# Critical HCl addition for dichlorosilane: the assumption that SiCl₂ dominates

## Problem

Dichlorosilane at a feed pressure $a$ = 0.05 Torr and HCl at a feed pressure $b$ flow in hydrogen at $p_{\mathrm{H_2}}$ = 10 Torr over silicon at 900 °C. If SiCl₂ carries all the silicon of the equilibrium gas, growth stops at the HCl addition

$$b_0=\sqrt{\frac{a\,p_{\mathrm{H_2}}}{K_d}}, \tag{1}$$

where $K_d$ is the equilibrium constant for the formation of SiCl₂ from solid silicon and HCl.

- (a) Derive the stop condition for a gas with several silicon carriers.
- (b) Show where the dominance of SiCl₂ enters Eq. (1).
- (c) Drop this assumption and derive the first correction.
- (d) Find the next term, bound the full correction and determine its sign.
- (e) Evaluate the correction for the stated feed.
- (f) Find its effect on the square-root dependence on $a$.

## Premises and conventions

1. The gas is ideal and has uniform temperature and total pressure. It leaves in equilibrium with pure solid silicon of activity 1, and enough solid is present for etching as well as growth.
2. The gas consists of H₂, HCl and the four silicon carriers in the table below. Carrier $i$ has partial pressure $p_i$ and contains one silicon atom and $n_i$ chlorine atoms.
3. Hydrogen is in excess. We give $p_{\mathrm{H_2}}$ the same value in the feed and in the equilibrium gas and leave out the change in the total number of molecules. Atom balances can then be written in partial pressures.

Each carrier is formed from the solid and HCl, and the law of mass action gives its pressure.

| Index $i$ | Reaction | $n_i$ | Partial pressure |
|---|---|---|---|
| $d$ | Si(s) + 2 HCl ⇌ SiCl₂ + H₂ | 2 | $p_d=K_d\,p_{\mathrm{HCl}}^2/p_{\mathrm{H_2}}$ |
| 2 | Si(s) + 2 HCl ⇌ SiH₂Cl₂ | 2 | $p_2=K_2\,p_{\mathrm{HCl}}^2$ |
| 3 | Si(s) + 3 HCl ⇌ SiHCl₃ + H₂ | 3 | $p_3=K_3\,p_{\mathrm{HCl}}^3/p_{\mathrm{H_2}}$ |
| 4 | Si(s) + 4 HCl ⇌ SiCl₄ + 2 H₂ | 4 | $p_4=K_4\,p_{\mathrm{HCl}}^4/p_{\mathrm{H_2}}^2$ |

With this convention $K_d$ is a pure number, while $K_2$, $K_3$ and $K_4$ are inverse pressures. The temperature enters through these four constants. For the numerical work we take a model system with the assumed values $K_d$ = 2, $K_2$ = 0.005 Torr⁻¹, $K_3$ = 0.4 Torr⁻¹ and $K_4$ = 10 Torr⁻¹ at 900 °C. Every number computed from them is a result of this model.

## Solution

### (a) The stop condition

The solid takes up no chlorine, so the chlorine of the feed reappears in the equilibrium gas:

$$2a+b=p_{\mathrm{HCl}}+\sum_i n_i\,p_i. \tag{2}$$

The silicon deposited, expressed as a pressure, is the silicon fed minus the silicon left in the gas:

$$D=a-\sum_i p_i.$$

Positive $D$ means growth and negative $D$ means etching.

Every $p_i$ increases with $p_{\mathrm{HCl}}$. The right side of Eq. (2) therefore rises monotonically from zero without bound, and each feed fixes one value of $p_{\mathrm{HCl}}$. At fixed $a$, raising $b$ raises $p_{\mathrm{HCl}}$ and lowers $D$. Growth changes to etching at the single value $b=b_{\mathrm{crit}}$ for which

$$\sum_i p_i=a. \tag{3}$$

Subtracting twice Eq. (3) from Eq. (2) gives

$$b_{\mathrm{crit}}=p_{\mathrm{HCl}}+\sum_i (n_i-2)\,p_i=p_{\mathrm{HCl}}+p_3+2p_4. \tag{4}$$

Equation (3) determines $p_{\mathrm{HCl}}$ at the stop point, and Eq. (4) converts it into the HCl that must be fed.

At $D=0$ the net change of the gas is made up of three conversions of the precursor:

$$\mathrm{SiH_2Cl_2\to SiCl_2+H_2},$$

$$\mathrm{SiH_2Cl_2+HCl\to SiHCl_3+H_2},$$

$$\mathrm{SiH_2Cl_2+2\,HCl\to SiCl_4+2\,H_2}.$$

A precursor molecule consumes $n_i-2$ molecules of HCl in becoming carrier $i$, which accounts for the sum in Eq. (4). It releases at most two H₂ molecules and adds at most one molecule to the total. At the stop point the changes left out by premise 3 are thus at most $2a/p_{\mathrm{H_2}}$ = 1.0 % of the amount of hydrogen and $a/p_{\mathrm{H_2}}$ = 0.5 % of the total number of molecules. Premise 3 is kept in what follows.

### (b) Where the dominance of SiCl₂ enters

Equations (3) and (4) make no assumption about which carrier is most abundant. The assumption is used twice in passing from them to Eq. (1).

**In the silicon balance.** Equation (3) is replaced by $p_d=a$. The mass-action law for SiCl₂ then gives

$$p_{\mathrm{HCl}}=\sqrt{a\,p_{\mathrm{H_2}}/K_d}=b_0.$$

**In the chlorine balance.** The terms $p_3+2p_4$ are dropped from Eq. (4), so that $b_{\mathrm{crit}}=p_{\mathrm{HCl}}$.

Undoing the two steps shifts the result in opposite directions. If other carriers hold part of the silicon, then $p_d<a$, and a lower HCl pressure suffices to keep all the fed silicon in the gas. If SiHCl₃ and SiCl₄ form, they consume HCl, and the feed must supply more than the equilibrium gas retains. Both shifts are of first order in the pressures of the additional carriers, so the first correction has to contain both.

### (c) The first correction

Measure the equilibrium HCl pressure in units of $b_0$, and define

$$x=\frac{p_{\mathrm{HCl}}}{b_0},\qquad r=\frac{a}{b_0}=\sqrt{\frac{K_d\,a}{p_{\mathrm{H_2}}}}.$$

Insert $p_{\mathrm{HCl}}=x\,b_0$ into the four mass-action laws and use $b_0^2=a\,p_{\mathrm{H_2}}/K_d$. This gives

$$p_d=a\,x^2,\qquad p_2=a\,\varepsilon_2x^2,\qquad p_3=a\,\varepsilon_3x^3,\qquad p_4=a\,\varepsilon_4x^4,$$

with

$$\varepsilon_2=\frac{K_2\,p_{\mathrm{H_2}}}{K_d},\qquad \varepsilon_3=\frac{K_3\,b_0}{K_d},\qquad \varepsilon_4=\frac{K_4\,a}{K_d^2}. \tag{5}$$

Each $\varepsilon_i$ is the ratio $p_i/p_d$ evaluated at $p_{\mathrm{HCl}}=b_0$. Equations (3) and (4) become

$$F(x)\equiv x^2+\varepsilon_2x^2+\varepsilon_3x^3+\varepsilon_4x^4=1, \tag{6}$$

$$\frac{b_{\mathrm{crit}}}{b_0}=G(x)\equiv x+r\left(\varepsilon_3x^3+2\varepsilon_4x^4\right). \tag{7}$$

Define the relative correction $\delta=b_{\mathrm{crit}}/b_0-1$ and the two sums

$$S=\varepsilon_2+\varepsilon_3+\varepsilon_4,\qquad M=2\varepsilon_2+3\varepsilon_3+4\varepsilon_4.$$

Dominance of SiCl₂ is the limit $S\to0$, in which $x=1$ and $\delta=0$.

Now treat the three $\varepsilon_i$ as small quantities of the same order, at fixed $r$. Write $x=1+x_1+x_2+\dots$, where $x_k$ is of order $k$. The first-order terms of Eq. (6) are

$$2x_1+S=0,\qquad\text{so}\qquad x_1=-\frac S2.$$

The bracket in Eq. (7) is already of first order and can be evaluated at $x=1$. The first correction is therefore

$$\boxed{\;\delta_1=-\frac{\varepsilon_2+\varepsilon_3+\varepsilon_4}{2}+r\,(\varepsilon_3+2\varepsilon_4),\qquad b_{\mathrm{crit}}\approx b_0\,(1+\delta_1).\;} \tag{8}$$

The first term comes from the silicon balance and the second from the chlorine balance. Carrier $i$ contributes

$$\varepsilon_i\left[(n_i-2)\,r-\tfrac12\right].$$

At this order SiH₂Cl₂ lowers the critical addition for every $r$, SiHCl₃ lowers it for $r<1/2$, and SiCl₄ lowers it for $r<1/4$.

### (d) Next term, bounds and sign

**Second order.** The second-order terms of Eq. (6) are

$$2x_2+x_1^2+M\,x_1=0,\qquad\text{so}\qquad x_2=\frac{S\,(2M-S)}{8}.$$

In Eq. (7) the bracket changes by $(3\varepsilon_3+8\varepsilon_4)\,x_1$ when $x$ moves from 1 to $1+x_1$. Adding the two contributions gives

$$\delta_2=\frac{S\,(2M-S)}{8}-\frac{rS}{2}\,(3\varepsilon_3+8\varepsilon_4). \tag{9}$$

**Bounds for any $S>0$.** The function $F$ increases for $x>0$, with $F(0)=0$ and $F(1)=1+S$. Equation (6) thus has one positive root, and it lies below 1.

For $0<x<1$ we have $x^4<x^3<x^2$. Hence $F(x)\le(1+S)\,x^2$, which bounds the root from below.

The function $F$ is also convex for $x>0$, so it lies above its tangent at $x=1$:

$$F(x)\ge 1+S+(2+M)(x-1).$$

Setting $F(x)=1$ bounds the root from above. Together,

$$x_-\equiv\frac{1}{\sqrt{1+S}}\;\le\;x\;\le\;1-\frac{S}{2+M}\equiv x_+.$$

Since $G$ increases with $x$,

$$G(x_-)-1\;\le\;\delta\;\le\;G(x_+)-1. \tag{10}$$

**Sign.** At the root, Eq. (6) gives

$$\varepsilon_3x^3+2\varepsilon_4x^4\le2\left(\varepsilon_2x^2+\varepsilon_3x^3+\varepsilon_4x^4\right)=2\,(1-x^2).$$

Inserting this into Eq. (7) yields

$$\delta\le x-1+2r\,(1-x^2)=-(1-x)\left[1-2r\,(1+x)\right].$$

Because $x<1$, the square bracket is positive whenever $r\le1/4$. In the other direction, $G(x)\ge x\ge x_->1-S/2$. Therefore

$$-\frac S2<\delta<0\qquad\text{for } r\le\frac14. \tag{11}$$

Under this condition Eq. (1) overestimates the critical addition for all positive values of $K_2$, $K_3$ and $K_4$, and its error is less than $b_0S/2$.

### (e) Size of the correction

For the stated feed the model gives $b_0$ = 0.500 Torr and $r$ = 0.100. The condition $r\le1/4$ is equivalent to $K_d\le p_{\mathrm{H_2}}/(16a)$ = 12.5. The assumed $K_d$ satisfies it, so the correction is negative.

Equations (5) and (8) give the following first-order contributions.

| Carrier | $\varepsilon_i$ | Silicon term $-\varepsilon_i/2$ (%) | Chlorine term $(n_i-2)\,r\varepsilon_i$ (%) | Sum (%) |
|---|---|---|---|---|
| SiH₂Cl₂ | 0.025 | -1.25 | 0 | -1.25 |
| SiHCl₃ | 0.100 | -5.00 | 1.00 | -4.00 |
| SiCl₄ | 0.125 | -6.25 | 2.50 | -3.75 |
| Total | 0.250 | -12.50 | 3.50 | -9.00 |

SiCl₄ has the largest $\varepsilon_i$, but SiHCl₃ makes the largest net contribution, because each SiCl₄ molecule consumes twice as much HCl and so cancels more of its silicon term.

Equation (9) gives $\delta_2$ = 2.91 %. Equation (10) places the full correction between -8.24 % and -6.28 %. Solving Eq. (6) numerically gives $x$ = 0.9060, and Eq. (7) then gives the last row of the next table.

| Treatment | $b_{\mathrm{crit}}$ (Torr) | $\delta$ (%) |
|---|---|---|
| SiCl₂ alone, Eq. (1) | 0.500 | 0 |
| First order, Eq. (8) | 0.455 | -9.00 |
| Through second order, Eqs. (8) and (9) | 0.470 | -6.09 |
| Root of Eq. (6) in Eq. (7) | 0.465 | -6.97 |

The first correction has the sign of the full one and overstates its magnitude by a factor of 1.29. The second-order term removes this excess and overshoots by a smaller amount.

At the stop point the shares $p_i/a$ of the gaseous silicon are 82.1 % for SiCl₂, 2.1 % for SiH₂Cl₂, 7.4 % for SiHCl₃ and 8.4 % for SiCl₄. The additional carriers together hold 17.9 %, yet $b_{\mathrm{crit}}$ falls by less than half of this fraction. The square root in $x=\sqrt{p_d/a}$ reduces the effect to a drop of 9.4 % in $p_{\mathrm{HCl}}$, and the HCl consumed by SiHCl₃ and SiCl₄ restores 2.4 % of $b_0$.

Since $b_0>b_{\mathrm{crit}}$, a feed set by Eq. (1) etches the silicon. For $b=b_0$, Eq. (2) divided by $b_0$ reads

$$1+2r=y+r\left[2(1+\varepsilon_2)\,y^2+3\varepsilon_3y^3+4\varepsilon_4y^4\right],$$

where $y=p_{\mathrm{HCl}}/b_0$ for this feed. The root is $y$ = 0.9491, and $D/a=1-F(y)$ = −0.110. The model gas then removes 0.110 silicon atoms from the solid per dichlorosilane molecule fed.

### (f) Effect on the square-root law

Define the local exponent

$$s=\frac{d\ln b_{\mathrm{crit}}}{d\ln a}$$

at fixed temperature and hydrogen pressure. Equation (1) gives $s=1/2$.

By Eq. (5), $\varepsilon_2$ is independent of $a$, $\varepsilon_3\propto a^{1/2}$ and $\varepsilon_4\propto a$. Also $r\propto a^{1/2}$, so $r\varepsilon_3\propto a$ and $r\varepsilon_4\propto a^{3/2}$. To first order $s=1/2+a\,d\delta_1/da$, which is

$$s\approx\frac12-\frac{\varepsilon_3}{4}-\frac{\varepsilon_4}{2}+r\,(\varepsilon_3+3\varepsilon_4). \tag{12}$$

At this order SiH₂Cl₂ changes the prefactor of the square-root law, while SiHCl₃ and SiCl₄ change its exponent as well.

To find $s$ without expanding, use $p_{\mathrm{HCl}}$ as the parameter along the stop line. The mass-action laws give $dp_i/d\ln p_{\mathrm{HCl}}=n_ip_i$. Differentiating Eqs. (3) and (4) and taking the ratio gives

$$s=\frac{a}{b_{\mathrm{crit}}}\;\frac{p_{\mathrm{HCl}}+3p_3+8p_4}{2p_d+2p_2+3p_3+4p_4}. \tag{13}$$

For the stated feed, under premises 1 to 3 and with the assumed constants, Eq. (12) gives $s$ = 0.460 and Eq. (13) gives $s$ = 0.477. At this feed the critical HCl addition of the model thus lies 7.0 % below the value of Eq. (1) and, near this feed, rises more slowly than the square root of the dichlorosilane pressure.

A minimum appears in the full correction $\delta$ when it is plotted against $a$, here together with its two approximations, at $p_{\mathrm{H_2}}$ = 10 Torr and 900 °C with the assumed constants. The stated feed lies on the falling side, where $s<1/2$; beyond the minimum the HCl consumed by SiHCl₃ and SiCl₄ cancels a growing part of the silicon term, and $s>1/2$. Both approximations follow the full curve at small $a$ and depart from it as $\varepsilon_3$ and $\varepsilon_4$ grow, with $\delta_1$ overstating the depth of the minimum.

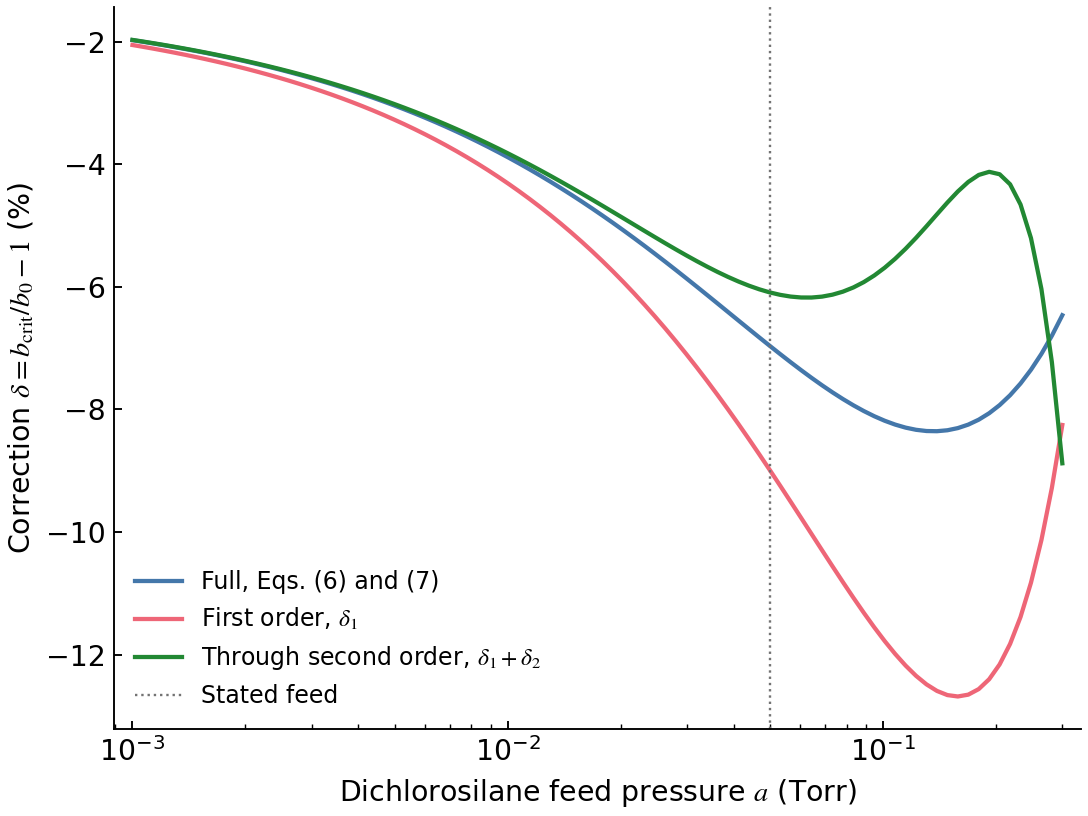

